# Does a tin-oxo film absorb more or less EUV after it loses its alkyl groups and shrinks?

**Question**

I am modelling a tin-oxo cage resist under extreme-ultraviolet (EUV) exposure. In my model the alkyl groups leave, the tin stays, and the film gets thinner. Removing atoms should lower the absorption, packing the tin more densely should raise it, and the shorter path should lower it again. Which effect wins once all the alkyl groups are gone? Which dimensionless parameters control the result, what happens when each is small or large, and where are the crossovers?

**Answer**

With fixed atomic cross sections, shrinkage along the film normal and no uptake of other atoms, the film absorbs less. Denser packing and shorter path cancel, and the optical depth falls by the number of lost ligands per area times the cross section of one ligand. The absorption coefficient, which is optical depth per thickness, can go either way.

## 1. The areal balance

The premises are these:

1. Monochromatic light enters at normal incidence and makes one pass, obeying the Beer–Lambert law without reflection or scattering.
2. An atom of element $i$ has an absorption cross section $\sigma_i$ that is independent of its bonding.
3. The film is laterally uniform, and material that stays in it moves along the normal.
4. Ligands leave whole, the cage cores stay, and nothing is taken up.

Define the optical depth $\tau$ by the transmission $T=e^{-\tau}$, so that the absorbed fraction is $A=1-e^{-\tau}$. For number densities $n_i(z)$ in a film of thickness $h$,

$$\tau=\int_0^h\sum_i n_i(z)\,\sigma_i\,dz=\sum_i N_i\sigma_i, \tag{1}$$

where $N_i=\int_0^h n_i\,dz$ counts atoms per area. Motion along the normal changes $n_i(z)$ and $h$ but preserves each $N_i$. Densification therefore leaves $\tau$ unchanged, even when it varies with depth.

Let there be $N$ cages per area, each a core of cross section $\sigma_c$ carrying $m$ ligands of cross section $\sigma_L$. An intact cage has $\sigma_0=\sigma_c+m\sigma_L$. If a fraction $x$ of the ligands is lost, then $N_{\rm lost}=xmN$ and

$$\Delta\tau=-N_{\rm lost}\,\sigma_L,\qquad \tau=\tau_0(1-fx), \tag{2}$$

with $\tau_0=N\sigma_0$ and $f=m\sigma_L/\sigma_0$. Subscripts $0$ and $\infty$ mark the unexposed film and the film after complete loss, so $\tau_\infty=(1-f)\tau_0$.

## 2. Dimensional analysis

To describe exposure, add the incident photon fluence $\Phi$ and a removal cross section $\sigma_r$, defined as the probability per unit local fluence that an attached ligand leaves. The seven quantities $N$, $\sigma_c$, $m\sigma_L$, $\sigma_r$, $\Phi$, $h_0$ and $h$ are all powers of length, so they form six independent groups. Four are

$$f=\frac{m\sigma_L}{\sigma_0},\qquad s=1-\frac{h}{h_0},\qquad \tau_0=N\sigma_0,\qquad U=\sigma_r\Phi,$$

the ligand share of the absorption, the shrinkage, the initial optical depth and the scaled dose. The remaining two, $Nh_0^2$ and $\sigma_r/\sigma_0$, occur neither in (2) nor in the scaled rate equation of section 7. That equation is also free of $s$, which makes $\tau$ a function of $\tau_0$, $f$ and $U$.

## 3. A model film

Take an assumed cage whose core has 12 Sn, 22 O and 8 H atoms and carries $m$ = 12 butyl ligands, each with 4 C and 9 H atoms. It is exposed at a wavelength of 13.5 nm (photon energy $E$ = 91.8 eV). The atomic masses of Sn, O, C and H are 118.71, 15.999, 12.011 and 1.008 amu. The parameters below are assumed, and all numerical results belong to this model.

| Assumed parameter | Value |
|---|---|
| $\sigma_{\rm Sn}$ | 1.8 × 10⁻¹⁷ cm² |
| $\sigma_{\rm O}$ | 2.0 × 10⁻¹⁸ cm² |
| $\sigma_{\rm C}$ | 6.0 × 10⁻¹⁹ cm² |
| $\sigma_{\rm H}$ | 2.5 × 10⁻²⁰ cm² |
| $\sigma_r$ | 1.0 × 10⁻¹⁶ cm² |
| Initial density $\rho_0$ | 1.8 g/cm³ |
| Initial thickness $h_0$ | 25 nm |
| Shrinkage $s$ after complete loss | 0.4 |

Summing over atoms gives $\sigma_c$ = 2.60 × 10⁻¹⁶ cm², $\sigma_L$ = 2.62 × 10⁻¹⁸ cm² and a cage mass $M$ = 2470 amu. Then $N=\rho_0h_0/M$ = 1.10 × 10¹⁵ cm⁻² and $\tau_0$ = 0.320. Complete loss removes 1.32 × 10¹⁶ ligands per cm² and lowers the optical depth by 0.0346.

## 4. Light and heavy ligands

Let $r=m\sigma_L/\sigma_c$ compare the ligands with the core. Then $f=r/(1+r)$, and

$$f=r-r^2+\dots\quad(r\ll1),\qquad f=1-\frac1r+\dots\quad(r\gg1).$$

A core-dominated film keeps most of its optical depth, while a ligand-dominated film keeps a fraction of about $1/r$. The crossover is $r=1$. For an alkyl group $\mathrm{C}_k\mathrm{H}_{2k+1}$ the cross section is $k\sigma_{\rm C}+(2k+1)\sigma_{\rm H}$, which puts the crossover at

$$k_*=\frac{\sigma_c/m-\sigma_{\rm H}}{\sigma_{\rm C}+2\sigma_{\rm H}}.$$

The model has $k_*$ = 33.3, so butyl lies on the core-dominated side, with $r$ = 0.121 and $f$ = 0.108. The ligand share of the *mass* is larger, $w$ = 0.277, because the model's ligands absorb less per unit mass than its core.

## 5. Small and large shrinkage

Dividing optical depth and mass per area by $h=h_0(1-s)$ gives the mean absorption coefficient $\alpha=\tau/h$ and the mean density:

$$\frac{\alpha}{\alpha_0}=\frac{1-fx}{1-s},\qquad \frac{\rho}{\rho_0}=\frac{1-wx}{1-s}. \tag{3}$$

For small shrinkage,

$$\frac{\alpha}{\alpha_0}=1+(s-fx)(1+s+s^2+\dots),$$

so the sign of the change is that of $s-fx$. For $s\to1$, $\alpha$ grows as $1/(1-s)$ while $\alpha h$ stays fixed by (2). After complete loss, with $f<w$, there are two crossovers and three regimes:

- For $s<f$, both $\alpha$ and $\rho$ fall.
- For $f<s<w$, $\alpha$ rises although the density falls.
- For $s>w$, both rise.

The model film is in the third regime:

| Quantity | Unexposed | After complete loss |
|---|---|---|
| $h$ (nm) | 25.0 | 15 |
| $\rho$ (g/cm³) | 1.80 | 2.17 |
| $\alpha$ (µm⁻¹) | 12.8 | 19.0 |
| $\tau$ | 0.320 | 0.285 |
| $A$ | 0.274 | 0.248 |

Its absorption coefficient rises by 48.7% while its optical depth falls by 10.8%.

The ratio of the value after complete loss to the unexposed value is plotted against the shrinkage $s$ for $\alpha$, $\rho$, $\tau$ and $h$, with the model's ligand shares $f$ = 0.108 and $w$ = 0.277 held fixed. The absorption coefficient crosses the line of no change at $s=f$, and the density crosses it later, at $s=w$. The optical depth stays at $1-f$ = 0.892 of its initial value for every $s$, because denser packing and shorter path cancel.

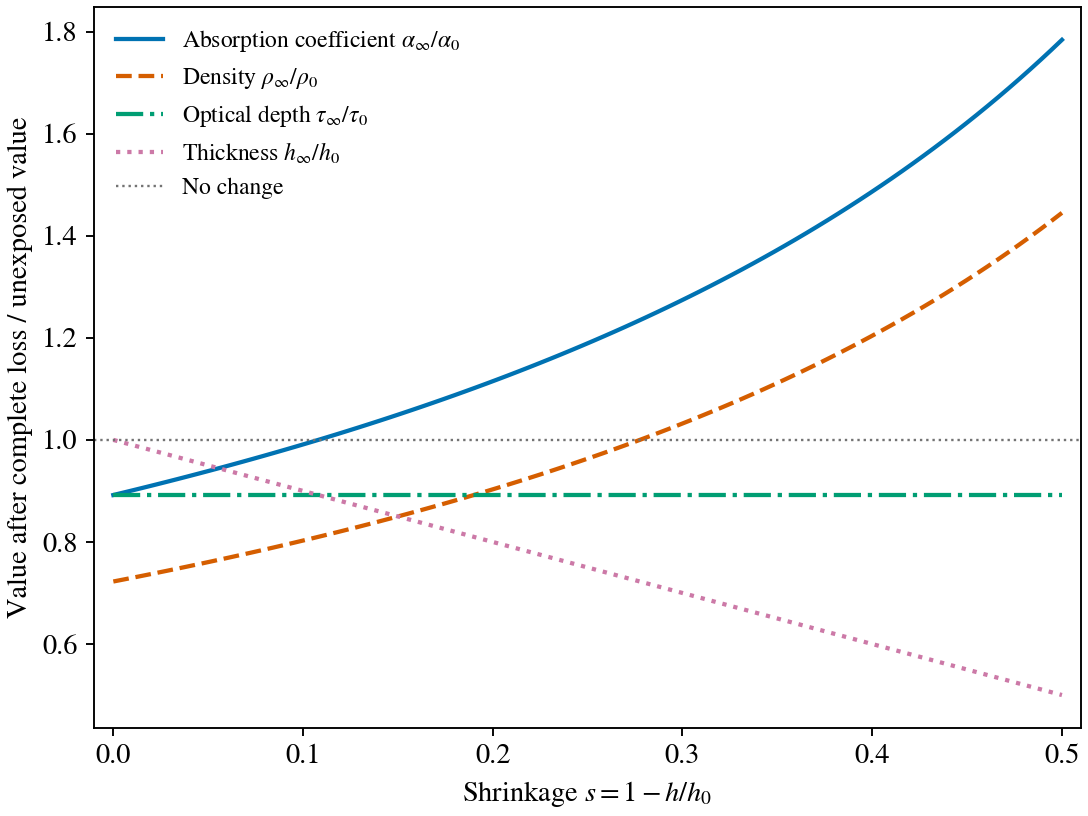

## 6. Thin and thick films

The relative drop in the absorbed fraction after complete loss is

$$R=1-\frac{A_\infty}{A_0}=\frac{e^{f\tau_0}-1}{e^{\tau_0}-1}=e^{-\tau_\infty}\,\frac{1-e^{-f\tau_0}}{1-e^{-\tau_0}}. \tag{4}$$

Convexity of the exponential gives $e^{f\tau_0}-1<f(e^{\tau_0}-1)$ for $0<f<1$, and hence $R<f$. The last fraction in (4) contains two scales, $\tau_0\sim1$ and $\tau_0\sim1/f$. Expanding each exponential according to the size of its argument gives

$$R\simeq\begin{cases} f\left[1-\tfrac12(1-f)\tau_0\right], & \tau_0\ll1,\\[4pt] f\tau_0e^{-\tau_0}\left[1+\tfrac12f\tau_0+e^{-\tau_0}\right], & 1\ll\tau_0\ll1/f,\\[4pt] e^{-\tau_\infty}\left[1-e^{-f\tau_0}\right], & \tau_0\gg1/f. \end{cases}$$

The middle range requires $f\ll1$. A thin film loses absorbed photons in proportion to its optical depth. The last fraction in (4) is below one, so $R<e^{-\tau_\infty}$, and $R$ tends to zero for $\tau_\infty\gg1$, that is, for $\tau_0\gg1/(1-f)$.

The model has $R$ = 0.0932, against 0.0926 from the thin-film form. Defining the first crossover by $R=f/2$ places it at $\tau_0$ = 1.38, an initial thickness of 108 nm.

The second crossover belongs to the transmission ratio $T_\infty/T_0=e^{f\tau_0}$. Below $\tau_0=1/f$, or 723 nm, the ratio starts as $1+f\tau_0$; above it, complete loss multiplies the transmission by more than $e$. At the model's thickness the transmission rises by a factor of 1.035.

## 7. Small and large dose

Add the premise that $\sigma_r$ is constant and that a detached ligand leaves the film at once. Label each layer by $\xi$, the fraction of the cores lying above it; this label moves with the material as the film shrinks. Let $u(\xi,U)$ be $\sigma_r$ times the fluence that the layer has received. Its ligands survive with probability $e^{-u}$, and its photon flux relative to the incident flux is $j=\partial u/\partial U$.

Applying (1) to a slice $d\xi$ gives

$$\frac{\partial j}{\partial\xi}=-\tau_0\left(1-f+fe^{-u}\right)j=-\tau_0\,\frac{\partial g(u)}{\partial U},\qquad g(u)=(1-f)u+f\left(1-e^{-u}\right).$$

Integrating over dose from $U=0$, where $u=0$, yields

$$\frac{\partial u}{\partial\xi}=-\tau_0\,g(u),\qquad u(0,U)=U. \tag{5}$$

Separation of variables determines the bottom value $u_b=u(1,U)$ and the surviving fraction $1-x=\int_0^1e^{-u}d\xi$:

$$\tau_0=\int_{u_b}^{U}\frac{du}{g(u)},\qquad 1-x=\frac1{\tau_0}\int_{u_b}^{U}\frac{e^{-u}\,du}{g(u)}. \tag{6}$$

**Small dose.** For $U\ll1$, $g=u-fu^2/2+\dots$, and solving (5) order by order gives

$$u=Ue^{-\tau_0\xi}+\tfrac12fU^2\left(e^{-\tau_0\xi}-e^{-2\tau_0\xi}\right)+O(U^3).$$

Averaging $1-e^{-u}$ over $\xi$ leads to

$$x=\frac{A_0U}{\tau_0}\left[1-\frac{2-(1+f)A_0}{4}\,U+O(U^2)\right]. \tag{7}$$

By (2) the optical depth starts as $\tau_0-fA_0U$. Dividing $xmN$ by the absorbed fluence $A_0\Phi$ gives an initial yield of $m\sigma_r/\sigma_0$ = 4.11 ligands per absorbed photon.

**Large dose.** For $u_b\gg1$, drop $e^{-u}$ from $g$, leaving $(1-f)(u+r)$. Equation (5) becomes linear, with solution

$$u+r\simeq(U+r)\,e^{-\tau_\infty\xi}. \tag{8}$$

The error $\delta$ in $u$ obeys $\partial\delta/\partial\xi=-\tau_\infty\delta+f\tau_0e^{-u}$ and vanishes at the surface, so $0\le\delta\le f\tau_0e^{-u_b}$. With $E_1(y)=\int_y^\infty e^{-t}\,dt/t$ and $u_b$ from (8), the surviving fraction is

$$1-x\simeq\frac{e^{r}}{\tau_\infty}\left[E_1(u_b+r)-E_1(U+r)\right]. \tag{9}$$

If $U-u_b\gg1$ as well, the first term dominates, and integration by parts gives

$$1-x\simeq\frac{e^{-u_b}}{\tau_\infty(u_b+r)}\left[1-\frac1{u_b+r}\right].$$

The approach to complete loss is thus governed by the dose at the bottom of the film.

**Crossover.** Each layer changes regime at $u\approx1$, which the surface reaches at $U=1$. Since $(1-f)u\le g\le u$, the bottom reaches it between $U=e^{\tau_\infty}$ and $U=e^{\tau_0}$; for the model, (6) gives $U$ = 1.36. The energy dose is $D=UE/\sigma_r$, with $E/\sigma_r$ = 147 mJ/cm².

| $U$ | $D$ (mJ/cm²) | $1-x$ from (6) | From (7) | From (9) | $\tau$ |
|---|---|---|---|---|---|
| 0.2 | 29.4 | 0.843 | 0.843 | – | 0.315 |
| 1 | 147 | 0.424 | 0.507 | 0.427 | 0.300 |
| 5 | 736 | 0.0140 | – | 0.0140 | 0.286 |
| 20 | 2940 | 6.61 × 10⁻⁸ | – | 6.61 × 10⁻⁸ | 0.285 |

**Dose for nearly complete loss.** Require a surviving fraction $\varepsilon\ll1$ at the bottom, so that $u_b=\Lambda=\ln(1/\varepsilon)$. Equation (8) gives

$$U_\varepsilon\simeq(\Lambda+r)\,e^{\tau_\infty}-r. \tag{10}$$

For $\tau_\infty\ll1$, using $r\tau_\infty=f\tau_0$, this becomes

$$U_\varepsilon\simeq\Lambda+f\tau_0+\tau_\infty\left(\Lambda+\tfrac12f\tau_0\right).$$

The first term is the dose that an unshaded ligand needs and the second accounts for shading by other ligands; they cross at $f\tau_0=\Lambda$. For $\tau_\infty\gg1$ the dose grows exponentially, by a factor $e$ for each $1/[(1-f)\alpha_0]$ = 87.6 nm of initial thickness.

For $\varepsilon$ = 0.01, (10) gives $U_\varepsilon$ = 6.1667 and (6) gives 6.1665, or 907 mJ/cm². A film whose absorption stayed at its initial value would need $\Lambda e^{\tau_0}$ = 6.34, so the loss of ligand absorption saves 2.8% of the dose.

## 8. Lateral contraction and uptake

Equation (1) still holds for a laterally uniform patch that contracts sideways or takes up atoms, and it gives one further crossover for each case.

If a uniform patch contracts by the factor $1-s$ in all three directions, its area scales as $(1-s)^2$. After complete loss its optical depth is then $\tau_0(1-f)/(1-s)^2$, which exceeds $\tau_0$ when

$$s>1-\sqrt{1-f}=\frac f2+\frac{f^2}8+\dots$$

The model's threshold is $s$ = 0.0555.

If instead each lost ligand is replaced by $p$ hydroxyl groups from outside the film, with $\sigma_{\rm OH}=\sigma_{\rm O}+\sigma_{\rm H}$, the balance becomes

$$\Delta\tau=-N_{\rm lost}\left(\sigma_L-p\,\sigma_{\rm OH}\right).$$

Its sign reverses at $p=\sigma_L/\sigma_{\rm OH}$ = 1.30. With one hydroxyl per lost butyl group, the model's optical depth still falls, but by 0.00790 instead of 0.0346.